\section*{The Gaussian approximation and its first correction}

\subsection*{Premises and statement}

Take a classical, homogeneous, isotropic liquid in equilibrium at temperature $T$, and follow the centre of mass $\mathbf R(t)$ of one molecule of mass $m$. Its velocity $\mathbf v(t)$ is a stationary random process with the Maxwell distribution, of variance $v_0^2=k_BT/m$ per Cartesian component. We take it to be continuous in the sense that $\langle|\mathbf v(t)-\mathbf v(0)|^4\rangle\to0$ as $t\to0$.

The displacement $\mathbf r=\mathbf R(t)-\mathbf R(0)$ has the probability density $G_s(r,t)$, and $x$ is one of its components. The self intermediate scattering function and the velocity autocorrelation function are
\begin{equation}
F_s(k,t)=\langle e^{i\mathbf k\cdot\mathbf r}\rangle,\qquad
Z(t)=\tfrac13\langle\mathbf v(0)\cdot\mathbf v(t)\rangle .
\end{equation}
For $t>0$ define
\begin{equation}
\sigma^2=\frac{\langle r^2\rangle}{3},\qquad
y=\frac{k^2\langle r^2\rangle}{6},\qquad
\alpha_2=\frac{3\langle r^4\rangle}{5\langle r^2\rangle^2}-1 .
\end{equation}
We shall prove twice that, at fixed $t$,
\begin{equation}\label{main}
F_s(k,t)=e^{-y}\left[1+\tfrac12\alpha_2(t)\,y^2+O(y^3)\right],
\end{equation}
\begin{equation}\label{msd}
\langle r^2(t)\rangle=6\int_0^t(t-s)Z(s)\,ds .
\end{equation}
The factor $e^{-y}$ by itself is the Gaussian approximation. Each route also shows that $\alpha_2$ vanishes as $t\to0$ and, under a further premise on the loss of memory, as $t\to\infty$.

\subsection*{Route A: cumulants in wave-vector space}

\textbf{Predict.} Which powers of $k$ survive the average over the directions of $\mathbf r$?

The even ones survive. The cosine $\mu$ of the angle between $\mathbf k$ and $\mathbf r$ is uniform on $[-1,1]$, so
\begin{equation}
F_s=\left\langle\frac12\int_{-1}^{1}e^{ikr\mu}\,d\mu\right\rangle
=\left\langle\frac{\sin kr}{kr}\right\rangle
=1-\frac{k^2\langle r^2\rangle}{3!}+\frac{k^4\langle r^4\rangle}{5!}+O(k^6).
\end{equation}
Taylor's theorem bounds the remainder by $k^6\langle r^6\rangle/7!$. This is finite because $\mathbf r/t$ is a time average of $\mathbf v$, so that Jensen's inequality gives $\langle r^6\rangle\le t^6\langle v^6\rangle$.

\textbf{Predict.} In terms of $y$ the series reads $1-y+\frac12(1+\alpha_2)y^2+O(y^3)$. What remains at order $y^2$ in its logarithm?

The quadratic term of $\ln(1+\epsilon)=\epsilon-\epsilon^2/2+\dots$ subtracts $y^2/2$, leaving
\begin{equation}
\ln F_s=-y+\tfrac12\alpha_2y^2+O(y^3).
\end{equation}
Exponentiating, with $e^{-y}$ kept as a factor, gives \eqref{main}. The averages of $\mu^2$ and $\mu^4$ are $1/3$ and $1/5$, so $\langle x^2\rangle=\sigma^2$ and $\langle x^4\rangle=\langle r^4\rangle/5$. The fourth cumulant of $x$ is therefore
\begin{equation}\label{kappa}
\kappa_4=\langle x^4\rangle-3\sigma^4=3\sigma^4\alpha_2 .
\end{equation}

\textbf{Predict.} Write $x=\int_0^tv_x(s)\,ds$. How does stationarity reduce $\langle x^2\rangle$ to a single integral?

The correlation of two velocities depends on their time separation. In the square of side $t$, separations between $s$ and $s+ds$ cover the area $2(t-s)\,ds$, so
\begin{equation}
\sigma^2=\int_0^t\!\!\int_0^tZ(|s_1-s_2|)\,ds_1\,ds_2=2\int_0^t(t-s)Z(s)\,ds .
\end{equation}
Multiplying by 3 gives \eqref{msd}.

\textbf{Predict.} What does $\alpha_2$ become as $t\to0$, and how fast can $\kappa_4$ grow at long times?

As $t\to0$, continuity makes the second and fourth moments of $r/t$ tend to the Maxwell values $3v_0^2$ and $15v_0^4$. Hence $\alpha_2\to(3\cdot15)/(5\cdot3^2)-1=0$.

For long times put $V_i=v_x(s_i)$. Then $\kappa_4$ is the integral, over all four times from $0$ to $t$, of
\begin{equation}
C_4=\langle V_1V_2V_3V_4\rangle-\langle V_1V_2\rangle\langle V_3V_4\rangle
-\langle V_1V_3\rangle\langle V_2V_4\rangle-\langle V_1V_4\rangle\langle V_2V_3\rangle .
\end{equation}
Assume that $|C_4|$ has a finite integral $B$ over the three time differences. The remaining integration gives $|\kappa_4|\le Bt$. Assume also that $Z$ is absolutely integrable, with $D=\int_0^\infty Z\,ds>0$. Then \eqref{msd} gives $\sigma^2/t\to2D$, and \eqref{kappa} gives
\begin{equation}\label{bound}
|\alpha_2|\le\frac{Bt}{3\sigma^4}\sim\frac{B}{12D^2t}\to0 .
\end{equation}

\subsection*{Route B: orthogonal polynomials in real space}

Start from the Gaussian density with the same second moment as $G_s$,
\begin{equation}
G_0=(2\pi\sigma^2)^{-3/2}e^{-u},\qquad u=\frac{r^2}{2\sigma^2},
\end{equation}
whose Fourier transform is $e^{-k^2\sigma^2/2}=e^{-y}$. Assume that $G_s/G_0$ is square integrable with the weight $G_0$:
\begin{equation}\label{norm}
\int\frac{G_s^2}{G_0}\,d^3r<\infty .
\end{equation}

\textbf{Predict.} Which polynomials in $u$ are orthogonal with this weight?

Since $G_0\,d^3r$ is proportional to $u^{1/2}e^{-u}du$, they are the generalised Laguerre polynomials $L_n\equiv L_n^{(1/2)}$. The first three are
\begin{equation}
L_0=1,\qquad L_1=\tfrac32-u,\qquad L_2=\tfrac{15}{8}-\tfrac52u+\tfrac12u^2,
\end{equation}
and their squared norms are $h_n=\Gamma(n+\frac32)/[n!\,\Gamma(\frac32)]$, so that $h_2=15/8$. They are complete among radial functions of finite norm. Thus, with convergence of $G_s/G_0$ in that norm,
\begin{equation}\label{series}
G_s=G_0\sum_{n=0}^\infty c_nL_n(u),\qquad c_n=\frac{\langle L_n(u)\rangle}{h_n},
\end{equation}
where the average is taken with $G_s$.

\textbf{Predict.} Which coefficient did the choice of width remove, and what is the next one?

The definitions give $\langle u\rangle=\frac32$ and $\langle u^2\rangle=\frac{15}{4}(1+\alpha_2)$. Hence $c_0=1$, $c_1=0$ and
\begin{equation}
c_2=\frac{8}{15}\left[\frac{15}{8}-\frac{15}{4}+\frac{15}{8}(1+\alpha_2)\right]=\alpha_2 .
\end{equation}

\textbf{Predict.} For $|z|<1$ the generating function is
\begin{equation}
\sum_{n=0}^\infty L_n(u)z^n=(1-z)^{-3/2}\exp\left(-\frac{uz}{1-z}\right).
\end{equation}
What does it become when multiplied by $G_0$?

It becomes a normalised Gaussian of variance $\sigma^2(1-z)$ per component, whose transform is $e^{-y}e^{yz}$. Comparing powers of $z$ gives
\begin{equation}
\int G_0L_n(u)\,e^{i\mathbf k\cdot\mathbf r}\,d^3r=e^{-y}\frac{y^n}{n!}.
\end{equation}
The transform of $G_s$ is the weighted scalar product of $G_s/G_0$ with a plane wave, which has finite norm. We may therefore transform \eqref{series} term by term:
\begin{equation}
F_s=e^{-y}\sum_{n=0}^\infty c_n\frac{y^n}{n!}.
\end{equation}
Inserting $c_0$, $c_1$ and $c_2$ gives \eqref{main}.

\textbf{Predict.} Which differential equation fixes the width of $G_0$?

Differentiate $\langle r^2\rangle$ and shift the time origin by stationarity:
\begin{equation}
\frac{d\langle r^2\rangle}{dt}=2\langle\mathbf r\cdot\mathbf v(t)\rangle
=2\langle[\mathbf R(0)-\mathbf R(-t)]\cdot\mathbf v(0)\rangle .
\end{equation}
A second derivative gives $d^2\langle r^2\rangle/dt^2=6Z(t)$. The solution with zero initial value and slope is \eqref{msd}.

\textbf{Predict.} Why does $c_2$ vanish at short times, and what happens to it when independent steps are added?

As $t\to0$, $u$ tends in mean square to $v^2/2v_0^2$, whose Maxwell distribution is the Laguerre weight itself. Orthogonality of $L_2$ to $L_0$ then gives $c_2\to0$.

For long times assume that the displacements $\mathbf b$ in successive intervals of some length $\Delta$ are independent. Adding one isotropic step to $\mathbf r$ gives
\begin{equation}
\langle|\mathbf r+\mathbf b|^4\rangle=\langle r^4\rangle+\langle b^4\rangle+\tfrac{10}{3}\langle r^2\rangle\langle b^2\rangle .
\end{equation}
By induction, $N$ steps have $\langle r^2\rangle=N\langle b^2\rangle$ and $\langle r^4\rangle=N\langle b^4\rangle+\frac53N(N-1)\langle b^2\rangle^2$. Therefore
\begin{equation}
\alpha_2(N\Delta)=\frac{\alpha_2(\Delta)}{N}\to0 .
\end{equation}

\subsection*{What each route assumes}

Both routes use isotropy to reduce the displacement statistics to radial moments, and stationarity to obtain \eqref{msd}. Both obtain the short-time limit from the Maxwell distribution and the continuity of the velocity.

\textbf{Route A} needs a finite sixth moment for \eqref{main}, and the shared premises supply it. Its long-time limit adds absolute integrability of $Z$ and $C_4$, with $D>0$. These conditions allow successive displacements to be correlated.

\textbf{Route B} adds the tail condition \eqref{norm}, and in return represents $G_s$ itself by the convergent series \eqref{series}. Its long-time limit rests on independent steps, which force $\sigma^2(N\Delta)=N\sigma^2(\Delta)$.

\textbf{Predict.} If $G_s$ has a Gaussian tail of variance $\rho\sigma^2$, which values of $\rho$ does \eqref{norm} admit?

The integrand behaves as $\exp[-(2/\rho-1)u]$, so the condition is $\rho<2$.

\subsection*{Testing the premises on a model of supercooled water}

Take $m=$ 18 amu and $T=$ 240 K, so that $v_0=$ 333 m/s. Let the velocity be the sum of two independent isotropic parts. The first, a rattling in a cage, is a Gaussian process with the correlation given by the first term below. The second, a drift of the cage, is constant between renewals that form a Poisson process of rate $1/\tau$. At each renewal it is redrawn from a centred Gaussian of variance $w^2$ per component. The sum is Maxwellian, and for $t\ge0$
\begin{equation}
Z(t)=(v_0^2-w^2)(1-\Omega t)e^{-\Omega t}+w^2e^{-t/\tau}.
\end{equation}
The first term integrates to zero, so $D=w^2\tau$. We assume $\Omega=$ 10 ps$^{-1}$, $\tau=$ 20 ps and $D=$ 0.02 \AA$^2$/ps; the numbers below belong to this model. With $\theta=t/\tau$, equation \eqref{msd} gives
\begin{equation}
\sigma^2=\sigma_c^2+2w^2\tau^2(\theta-1+e^{-\theta}),\qquad
\sigma_c^2=\frac{2(v_0^2-w^2)}{\Omega^2}\left[1-(1+\Omega t)e^{-\Omega t}\right].
\end{equation}

\textbf{Predict.} Which part of the velocity contributes to $\kappa_4$?

The drift does, since cumulants of independent parts add and a Gaussian has no fourth cumulant. Order the four times, with gaps $g_1,g_2,g_3$ in units of $\tau$. The average product of the four drift velocities is $3w^4$ if no gap contains a renewal, $w^4$ if the middle gap alone contains any, and zero otherwise. Weighting these cases and subtracting the pair products leaves
\begin{equation}
C_4=2w^4e^{-g_1-g_3}\left(e^{-g_2}-e^{-2g_2}\right).
\end{equation}
Summing over the $4!$ orderings, with $p=g_1+g_3$ and $g=g_2$, gives $B=24w^4\tau^3$ and
\begin{equation}
\begin{split}
\kappa_4&=48w^4\tau^4\int_0^\theta dp\,p\,e^{-p}\int_0^{\theta-p}dg\,(\theta-p-g)\left(e^{-g}-e^{-2g}\right)\\
&=12w^4\tau^4\left[2\theta-7+2(\theta^2+2\theta+4)e^{-\theta}-e^{-2\theta}\right].
\end{split}
\end{equation}
At short times $\kappa_4\sim\frac25w^4\tau^4\theta^5$ and $\sigma^2\sim v_0^2t^2$, so $\alpha_2$ vanishes linearly in $t$. At long times $\alpha_2\sim2\tau/t$, which is the asymptote of the bound \eqref{bound}. In between, $\alpha_2$ peaks at 0.192, at $t=$ 100 ps.

The correction term $\frac12\alpha_2y^2e^{-y}$ is largest at $y=2$, that is, at $k=2/\sigma$. At $t=$ 40 ps this is $k=$ 1.88 \AA$^{-1}$, where the term adds 0.031 to the Gaussian value 0.135.

\textbf{Predict.} Does the model satisfy \eqref{norm} at every time?

For given renewal times, which cut $t$ into pieces $t_j$, the displacement is Gaussian with variance $\sigma_c^2+w^2\sum_jt_j^2$. This lies between $\sigma_c^2$ and $\sigma_c^2+w^2t^2$, and takes the upper value with probability $e^{-\theta}$. So $G_s$ is bounded above and below by constant multiples of the widest Gaussian, and $\rho=(\sigma_c^2+w^2t^2)/\sigma^2$.

\begin{center}
\begin{tabular}{rrrr}
$t$ (ps) & $\langle r^2\rangle$ (\AA$^2$) & $\alpha_2$ & $\rho$\\
\hline
5 & 0.734 & 0.0003 & 1.01\\
20 & 1.55 & 0.0360 & 1.20\\
40 & 3.39 & 0.1152 & 1.61\\
100 & 10.3 & 0.1921 & 2.98\\
1000 & 118 & 0.0383 & 25.37
\end{tabular}
\end{center}

The first three rows have $\rho<2$, so both routes establish \eqref{main} there. The last two have $\rho>2$, so \eqref{norm} fails and \eqref{main} rests on Route A. The last row has a smaller $\alpha_2$ than the third, so a smaller $\alpha_2$ does not imply that the tail condition holds.

Where in the rise and fall of $\alpha_2$ does Route B cease to apply? The plot shows $\alpha_2(t)$ for $\Omega=$ 10 ps$^{-1}$, $\tau=$ 20 ps and $D=$ 0.02 \AA$^2$/ps, climbing to its peak of 0.192 and then approaching the asymptote $2\tau/t$ from below. The tail condition \eqref{norm} holds only to the left of the line $\rho=2$, at $t=$ 58 ps, so at the peak and throughout the decay \eqref{main} rests on Route A.

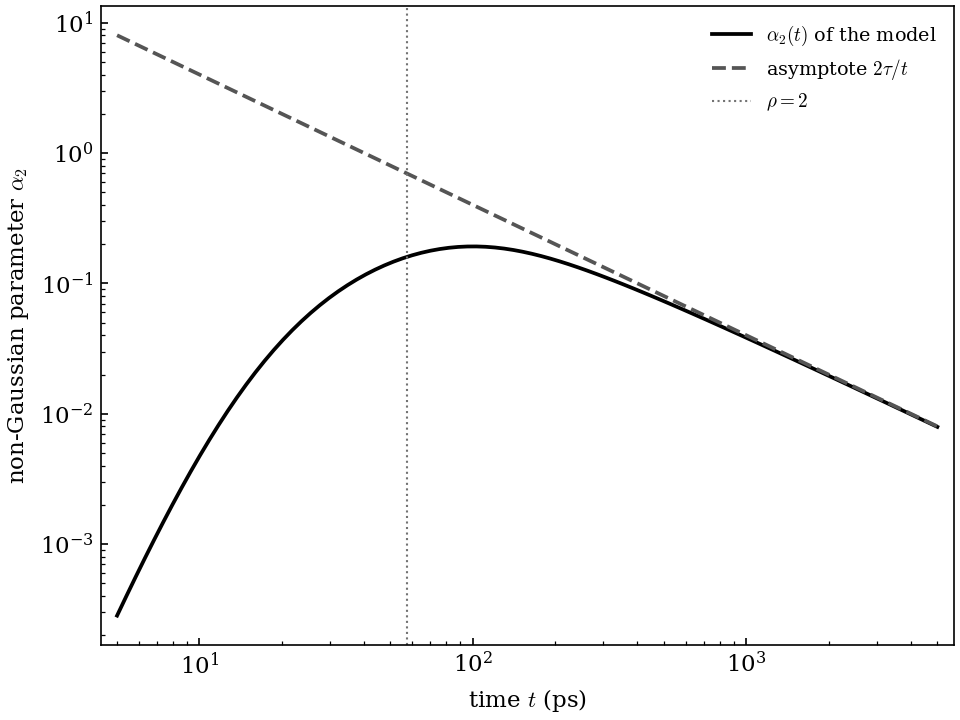

